# Convexity of mixed hot-carrier rates

## Result

Parallel mechanisms damage a transistor at the total rate $R=\sum_i c_iI^{a_i}$, with $c_i>0$ and $a_i$ independent of the current $I$. Let $w_i=c_iI^{a_i}/R$. Then

$$s=\frac{d\ln R}{d\ln I}=\sum_i w_ia_i,\qquad \frac{ds}{d\ln I}=\sum_i w_i(a_i-s)^2\ge 0 .$$

The lifetime is the time to a fixed damage at constant current, so it varies as $1/R$. A tangent in $\ln I$ at the stress current $I_s$, extended to a use current $I_u<I_s$, overestimates lifetime by the factor

$$F=\frac{R(I_u)}{R(I_s)}\left(\frac{I_s}{I_u}\right)^{s(I_s)}\ge 1 .$$

For single-carrier damage (exponent 1) and electron-electron-assisted damage (exponent 2), let $\kappa=c_2/c_1$, $w(I)=\kappa I/(1+\kappa I)$, $w_s=w(I_s)$, $w_u=w(I_u)$ and $L=\ln(I_s/I_u)$. Then $s=1+w$, and

$$F=e^{w_sL}\left(1-w_s+w_se^{-L}\right),$$

$$\frac{\partial\ln F}{\partial\ln I_u}=-(w_s-w_u),\qquad \frac{\partial\ln F}{\partial\ln I_s}=Lw_s(1-w_s),$$

$$\frac{\partial\ln F}{\partial\ln\kappa}=Lw_s(1-w_s)-(w_s-w_u).$$

## Question

A model transistor has an assumed $\kappa=$ 1 mA$^{-1}$, with $I_s=$ 1 mA and $I_u=$ 0.1 mA. Here $F=$ 1.74. How does $F$ respond if, separately,

- **A:** $I_u$ is halved;
- **B:** $I_s$ is doubled;
- **C:** $c_2$ is doubled;
- **D:** $c_2$ is multiplied by 20?

All other parameters stay fixed in each case.

## Prediction by reasoning

**A: up.** The tangent keeps its slope while the true slope falls towards low current. The difference $w_s-w_u$ grows from 0.409 to 0.452; these exponents of 2 bound the response.

**B: up.** The tangent becomes steeper. During the change $w_s(1-w_s)$ falls from 0.250 to 0.222, while $L$ rises from 2.30 to 3.00. The products of the two smallest and the two largest values bound the exponent of 2.

**C: slightly up.** The tangent becomes steeper, which raises $F$. But doubling $c_2$ multiplies the rate by $1+w$, a larger factor at stress than at use, which lowers $R(I_u)/R(I_s)$. The derivative with respect to $\ln\kappa$ falls from 0.167 to 0.0117 but stays positive; these values bound the exponent of 2.

**D: down.** The quadratic mechanism now dominates at stress, with $w_s=$ 0.952. At fixed currents $\ln F$ is concave in $w_s$ and vanishes at $w_s=1$. Its tangent there gives $\ln F\le(1-w_s)(e^L-1-L)$, while $F\ge1$.

## Calculation

With $F'$ the new factor, the closed formula gives:

| Change | Predicted range of $F'/F$ | $F'$ | $F'/F$ |
|---|---|---|---|
| A | 1.33 to 1.37 | 2.35 | 1.35 |
| B | 1.43 to 1.68 | 2.70 | 1.55 |
| C | 1.01 to 1.12 | 1.86 | 1.07 |
| D | 0.575 to 0.791 | 1.28 | 0.736 |

## Proof

Differentiating $\ln R$ gives $s=\sum_iw_ia_i$. Since $dw_i/d\ln I=w_i(a_i-s)$ and $\sum_iw_i(a_i-s)=0$,

$$\frac{ds}{d\ln I}=\sum_i a_iw_i(a_i-s)=\sum_i w_i(a_i-s)^2 .$$

Thus $\ln R$ is convex in $\ln I$ and lies on or above its tangent, which proves $F\ge1$.

For exponents 1 and 2, $R(I_u)/R(I_s)=e^{-L}(1-w_s+w_se^{-L})$. Multiplication by $e^{(1+w_s)L}$ gives the closed form. Differentiating

$$\ln F=\ln R(I_u)-\ln R(I_s)+(1+w_s)L$$

gives the two current derivatives. Since $F$ depends on $\kappa I_s$ and $\kappa I_u$ alone, their sum is the derivative with respect to $\ln\kappa$.

At fixed $L$,

$$\frac{\partial^2\ln F}{\partial w_s^2}=-\frac{(1-e^{-L})^2}{(1-w_s+w_se^{-L})^2}<0,$$

which proves the concavity used in D. In C, $\partial\ln F/\partial\ln\kappa=w_s(1-w_s)\,\partial\ln F/\partial w_s$. Both factors are positive and decrease as $w_s$ rises from 0.500 to 0.667, so the derivative falls throughout the change.

$F$ is plotted against $\kappa$ at fixed $I_s=$ 1 mA and $I_u=$ 0.1 mA, with the initial $\kappa$ and its values after changes C and D marked. It peaks just above the value reached in C and falls back towards 1 when either mechanism dominates at both currents. Change C therefore climbs the last part of the rise, while D crosses the maximum and ends below the starting value.

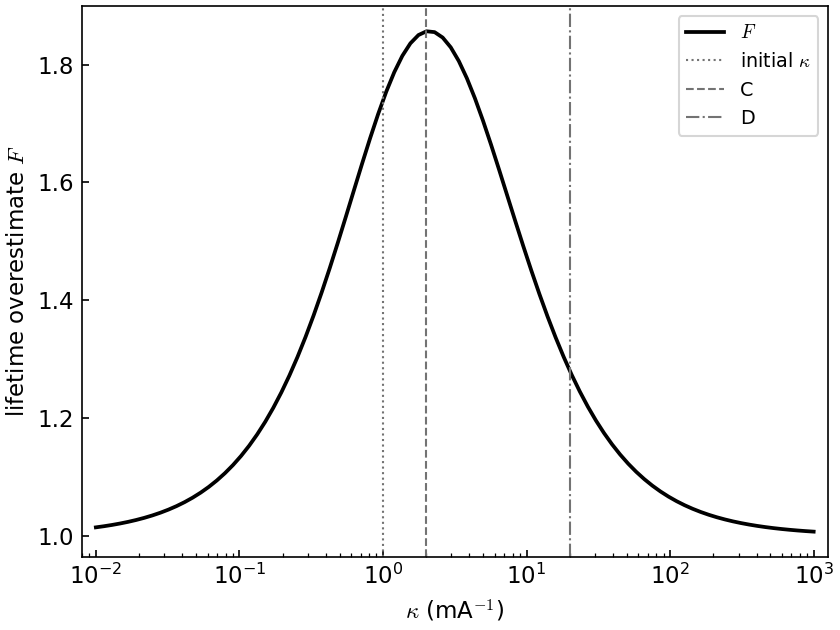

